**Problem.** A charge of 10 *e* is held in air, $d=10$ nm above an ideal uniaxial crystal free of mobile and surface charge. Its permittivity is $\epsilon_{33}$ along the depth $z$ and $\epsilon_{11}$ in the plane. Measuring depth in units of $\gamma=\sqrt{\epsilon_{33}/\epsilon_{11}}$ makes the crystal act as an isotropic one of permittivity $\kappa=\sqrt{\epsilon_{11}\epsilon_{33}}$, so below the charge

$$\phi(z)=\frac{2880\ \text{mV}}{(1+\kappa)\,[1+z/(\gamma d)]}.$$

(a) Recover both permittivities from two readings of the solid black curve, calculated for a thick crystal with rough values for rutile.

(b) Repeat this for the dashed curve: the same material, 40 nm thick, on a grounded electrode. How could the data alone warn you?

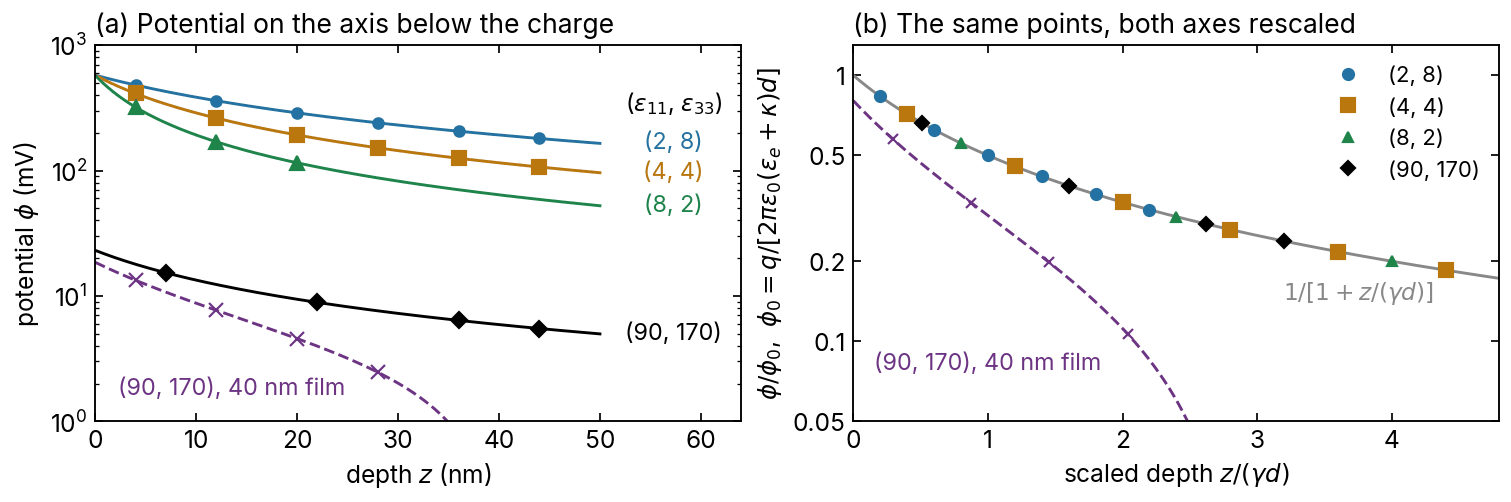

**Solution.**

(a) In the left panel, the black curve starts near 23 mV, so $\kappa\approx2880/23-1\approx124$. Now find the depth at which it has fallen to half its starting value. That depth is $\gamma d$. Divide by 10 nm to get $\gamma$, then form $\epsilon_{11}=\kappa/\gamma$ and $\epsilon_{33}=\kappa\gamma$. The label beside the curve checks your result.

(b) The dashed curve starts near 18.5 mV and halves at about 9 nm. Hence $\kappa\approx155$, $\gamma\approx0.9$, and

$$\epsilon_{11}\approx155/0.9\approx170,\qquad \epsilon_{33}\approx155\times0.9\approx140.$$

The method returns the wrong anisotropy: the larger permittivity now appears to lie in the plane.

A third reading exposes the error. At 28 nm the fitted formula predicts $18.5/(1+28/9)\approx4.5$ mV. Compare the last cross in the left panel.

No better choice of settings will repair the fit. On these axes, changing $\kappa$ slides a curve vertically and changing $\gamma$ stretches it horizontally. Neither can turn the grey curve on the right, which keeps flattening, into one that steepens towards its end. That steepening comes from the electrode, which holds the potential at zero at 40 nm. Thickness is a third setting, and the two-reading method assumes it is much larger than $\gamma d$.